\section*{Nuclear spin weights in the inversion--rotation levels of NH$_3$ and ND$_3$}

\textbf{Problem.} Model ammonia as a rigid symmetric top whose pyramid can invert. Three equivalent nuclei of spin $I$ form the base, with $I=1/2$ for H and $I=1$ for D. Each level has the quantum numbers $J$ and $|K|$ and an inversion label: $s$ for even and $a$ for odd under inversion of the pyramid. Its energy, counted from the $s$ level with $J=0$, is
\begin{equation}
\frac{E}{hc}=B\,J(J+1)+(C-B)K^2+
\begin{cases}0 & (s)\\ \Delta & (a)\end{cases}
\label{eq:energy}
\end{equation}
The constants are assumed model parameters. For NH$_3$ they are $B=$ 10 cm$^{-1}$, $C=$ 6 cm$^{-1}$ and $\Delta=$ 0.8 cm$^{-1}$. For ND$_3$ they are $B=$ 5 cm$^{-1}$ and $C=$ 3 cm$^{-1}$; its splitting $\Delta$, also taken as independent of $J$ and $K$, will cancel. The electronic state and all vibrations other than inversion are unchanged by permutations of the three nuclei. The spin of nitrogen multiplies every weight by the same factor, which is left out.

(a) Find the nuclear spin weight of every level. (b) For $J=3$ at 100 K, find the population ratio of the $|K|=3$ doublet to the $|K|=2$ doublet in both molecules. (c) For NH$_3$ in full equilibrium, spin species included, find the fraction of molecules with $K$ divisible by 3 at 20 K and at 100 K.

\subsection*{Part (a): the weights}

\textbf{Student:} Three protons have eight spin states. Why not give every level a weight of eight?

\textbf{Lecturer:} Because the total wavefunction must obey the permutation rule. Under an exchange of two nuclei it changes sign for half-integer $I$ and keeps its sign for integer $I$. Write this sign as $\epsilon=(-1)^{2I}$. A cyclic permutation consists of two exchanges, so it leaves the function unchanged in both cases. The weight $g$ counts the products of motion and spin that survive this rule, for one value of $M$. It is the trace of the projector onto the allowed functions:
\begin{equation}
g=\frac16\sum_P \epsilon_P\,\chi_{\rm mot}(P)\,\chi_{\rm spin}(P).
\label{eq:projector}
\end{equation}
Here $\epsilon_P=\epsilon$ for the three exchanges and $\epsilon_P=1$ for the identity and the two cyclic permutations. The symbols $\chi$ are traces over the motional states of the level and over the spin states.

\textbf{Student:} Then I need the spin traces. Do I have to construct the coupled spin functions?

\textbf{Lecturer:} No. Take the product states $|m_1m_2m_3\rangle$ and let $n=2I+1$. A permutation contributes 1 to the trace for each product state that it leaves alone. The identity leaves all of them. An exchange requires two equal labels, and a cyclic permutation requires three:
\begin{equation}
\chi_{\rm spin}=n^3\ \text{(identity)},\qquad n^2\ \text{(exchange)},\qquad n\ \text{(cyclic)}.
\end{equation}

\textbf{Student:} The motional traces worry me more. Exchanging two protons in a pyramid turns it into its mirror image. How can a rotation describe that?

\textbf{Lecturer:} A rotation together with inversion does. Let the body axis $z$ be normal to the plane of the three nuclei, pointing so that $1\to2\to3$ runs anticlockwise when seen from its tip. Let $x$ point from their centre to nucleus 1, and let $q$ be the signed height of nitrogen along $z$.

A cyclic permutation keeps $z$ and $q$ and turns $x$ by $2\pi/3$ about $z$. The rotational function contains $e^{iK\chi}$, with $\chi$ the angle about $z$, so it gains a factor $e^{\pm2\pi iK/3}$.

Exchange of nuclei 2 and 3 keeps $x$ and reverses $z$. It therefore takes $K$ to $-K$ and $q$ to $-q$.

\textbf{Student:} So for $K\neq0$ the exchange has no diagonal element?

\textbf{Lecturer:} Right. For a given $J$, $M$ and inversion label, the level with $|K|\ge1$ contains the two states $+K$ and $-K$. The exchange swaps them, up to a sign, and has trace 0. The other two exchanges are conjugate to this one and have the same trace. The identity has trace 2, and each cyclic permutation has trace $2\cos(2\pi K/3)$. Equation~\eqref{eq:projector} gives
\begin{equation}
g_K=\frac{2n^3+2\cdot 2n\cos(2\pi K/3)}{6}
=\frac{n^3+2n\cos(2\pi K/3)}{3}\qquad(|K|\ge1).
\label{eq:gk}
\end{equation}
The cosine is $1$ for $K$ divisible by 3 and $-1/2$ otherwise. With $n=2I+1$,
\begin{equation}
W_0=\frac{(2I+1)(4I^2+4I+3)}{3},\qquad
W_1=\frac{(2I+1)(4I^2+4I)}{3},
\label{eq:weights}
\end{equation}
where $W_0$ belongs to $K$ divisible by 3 and $W_1$ to the other values.

\textbf{Student:} Is that a weight for one inversion level or for the doublet? You counted $+K$ and $-K$ together.

\textbf{Lecturer:} For $|K|\ge1$ it is the weight of one inversion level with both signs of $K$ included. The doublet has twice that weight. Shared equally between the two signs, this assigns $W_0$ or $W_1$ to each signed $K$ with both inversion levels included.

\textbf{Student:} And $K=0$? It has no partner of opposite sign.

\textbf{Lecturer:} There the exchange does have a diagonal element. The rotational function is a spherical harmonic in the direction of $z$, and reversing $z$ multiplies it by $(-1)^J$. The inversion function contributes $p=1$ for $s$ and $p=-1$ for $a$. The motional traces are then 1 for the identity and for each cyclic permutation, and $(-1)^Jp$ for each exchange:
\begin{equation}
g_0(J,p)=\frac{n^3+2n+3\epsilon(-1)^Jp\,n^2}{6}.
\label{eq:gzero}
\end{equation}
The two inversion levels add up to $(n^3+2n)/3=W_0$, so the rule per signed $K$ holds at $K=0$ too. The numbers are:

\begin{center}
\begin{tabular}{lcc}
Level & NH$_3$ & ND$_3$\\ \hline
$|K|=3,6,\dots$, each inversion level & 4 & 11\\
$|K|$ not divisible by 3, each inversion level & 2 & 8\\
$K=0$, even $J$, $s$ & 0 & 10\\
$K=0$, even $J$, $a$ & 4 & 1\\
$K=0$, odd $J$, $s$ & 4 & 1\\
$K=0$, odd $J$, $a$ & 0 & 10
\end{tabular}
\end{center}

Each entry is still to be multiplied by $2J+1$ for the values of $M$.

\textbf{Student:} So the $s$ level with $J=0$ is absent in NH$_3$, although you count energies from it?

\textbf{Lecturer:} Yes. It serves as an energy zero and holds no molecules. The lowest occupied level is $J=0$, $a$, at $E/hc=\Delta$.

\subsection*{Part (b): two doublets with the same $J$}

\textbf{Student:} The weights of NH$_3$ are in the ratio 2:1. Is that the answer for the populations?

\textbf{Lecturer:} It is one factor. The factor $2J+1$ is common to both doublets, and so is the sum $1+e^{-hc\Delta/k_BT}$ over the inversion levels. What remains is the weight and the $K$ term of Eq.~\eqref{eq:energy}, with $3^2-2^2=5$:
\begin{equation}
\frac{N_{3,3}}{N_{3,2}}=\frac{W_0}{W_1}\exp\!\left[\frac{5\,hc\,(B-C)}{k_BT}\right].
\label{eq:ratio}
\end{equation}
At 100 K, $k_BT/hc=$ 69.5 cm$^{-1}$. For NH$_3$ the energy difference is $5(B-C)=$ 20.0 cm$^{-1}$, the exponential is 1.33, and the ratio is 2.67. For ND$_3$ the difference is 10.0 cm$^{-1}$, the exponential is 1.15, and the ratio is 1.59.

\textbf{Student:} Why does the higher $K$ have the lower energy?

\textbf{Lecturer:} Because $C<B$ in this model, so the coefficient of $K^2$ is negative at fixed $J$.

\subsection*{Part (c): the fraction with $K$ divisible by 3}

\textbf{Student:} One value of $K$ in three is divisible by 3. Should the fraction be one third?

\textbf{Lecturer:} The weights change that. Suppose first that the Boltzmann sums over signed $K$ are equal for the three remainders of $K$ on division by 3. Suppose also that, at $K=0$, the sums over even and odd $J$ are equal. Then both inversion levels enter each class with the same relative factor, and it cancels:
\begin{equation}
f=\frac{W_0}{W_0+2W_1}=\frac{n^2+2}{3n^2}.
\label{eq:limit}
\end{equation}
This is 1/2 for NH$_3$ and 0.407 for ND$_3$.

\textbf{Student:} Where has the symmetry number 3 gone?

\textbf{Lecturer:} It is in the mean weight per signed $K$:
\begin{equation}
\frac{W_0+2W_1}{3}=\frac{n^3}{3}=\frac{(2I+1)^3}{3}.
\label{eq:mean}
\end{equation}
Under the same two suppositions the partition function becomes
\begin{equation}
Z=\frac{(2I+1)^3}{3}\,\frac{1+e^{-hc\Delta/k_BT}}{2}
\sum_J(2J+1)\sum_{K=-J}^{J}e^{-hc[BJ(J+1)+(C-B)K^2]/k_BT}.
\label{eq:averaged}
\end{equation}
All spin states are counted, and the sum is divided by 3.

\textbf{Student:} You supposed equal sums. Why should I believe that at 20 K?

\textbf{Lecturer:} You should not; add up the levels instead. Let $Z_0$ collect the levels with $K$ divisible by 3 and $Z_1$ the others:
\begin{equation}
f=\frac{Z_0}{Z_0+Z_1},\qquad
Z_{0,1}=\sum_{\rm levels}(2J+1)\,g\,e^{-E/k_BT}.
\label{eq:fraction}
\end{equation}
At 20 K, $k_BT/hc=$ 13.9 cm$^{-1}$. Three low-lying terms show how the sums are built.

The $a$ level with $J=0$ lies at 0.8 cm$^{-1}$ and gives
\begin{equation}
1\cdot4\,e^{-hc\Delta/k_BT}=3.78.
\end{equation}
The $s$ level with $J=1$, $K=0$ lies at $2B=$ 20.0 cm$^{-1}$ and gives
\begin{equation}
3\cdot4\,e^{-2hcB/k_BT}=2.85.
\end{equation}
The doublet with $J=1$, $|K|=1$ starts at $B+C=$ 16.0 cm$^{-1}$ and gives
\begin{equation}
3\cdot2\,\left(1+e^{-hc\Delta/k_BT}\right)e^{-hc(B+C)/k_BT}=3.69.
\end{equation}
The first two belong to $Z_0$, the third to $Z_1$. Summing over $|K|\le20$ and $J-|K|\le20$ gives $Z_0=$ 7.01 and $Z_1=$ 4.88, hence
\begin{equation}
f(20\ \mathrm{K})=0.590.
\end{equation}

\textbf{Student:} That is above one half. Which supposition failed?

\textbf{Lecturer:} Both failed, but it is the inequality of the three sums over $K$ that raises $f$ above one half. The lowest occupied level has $K=0$, and on cooling the population gathers there, so $f$ tends to 1 as $T\to0$.

\textbf{Student:} And at 100 K?

\textbf{Lecturer:} The same summation gives $f=$ 0.500, which agrees with Eq.~\eqref{eq:limit} to within one part in a thousand. The level sum is $Z=$ 114.3, and the averaged form \eqref{eq:averaged} gives 114.3.

The level sum in Eq.~\eqref{eq:fraction} can be repeated at other temperatures, and the plot shows the resulting $f$ for NH$_3$ against $T$, with $B=$ 10 cm$^{-1}$, $C=$ 6 cm$^{-1}$ and $\Delta=$ 0.8 cm$^{-1}$ held fixed. On warming, the fraction falls from nearly 1 towards the horizontal line at 1/2, the limit of Eq.~\eqref{eq:limit}.

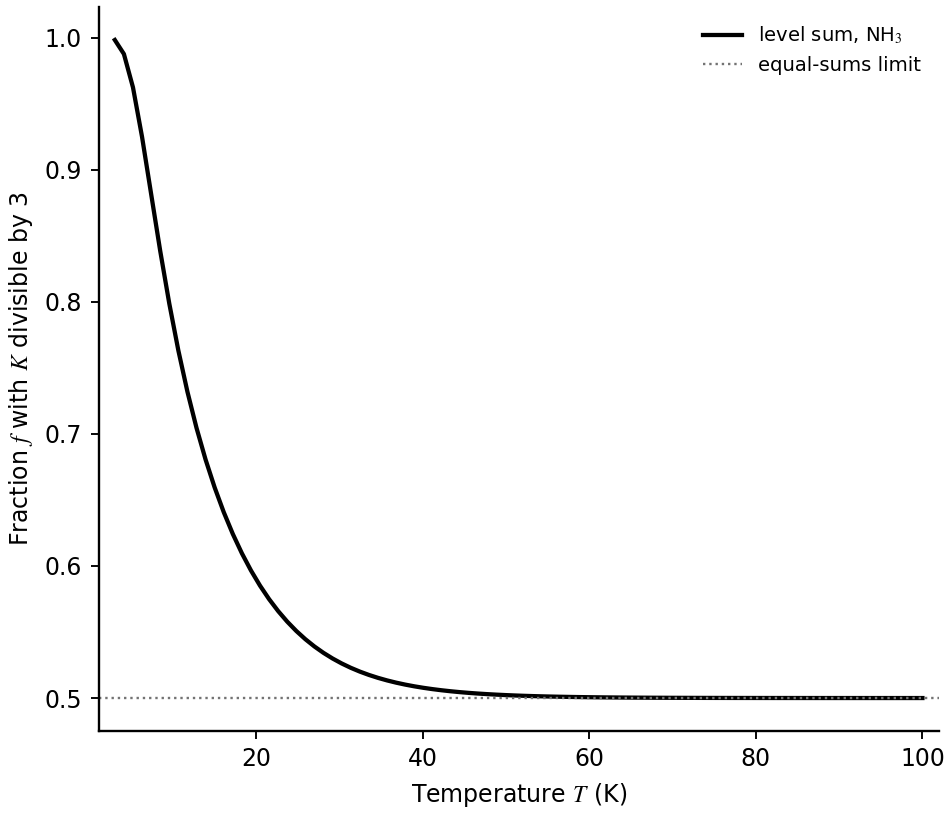

\textbf{Results for the model.} The weights are those of Eqs.~\eqref{eq:weights} and \eqref{eq:gzero}. They stand in the ratio 2:1 for NH$_3$ and 11:8 for ND$_3$ between levels with $|K|\ge1$ divisible by 3 and levels with other $|K|$. The population ratios in part (b) are 2.67 for NH$_3$ and 1.59 for ND$_3$. The NH$_3$ fraction with $K$ divisible by 3 is 0.590 at 20 K and 0.500 at 100 K.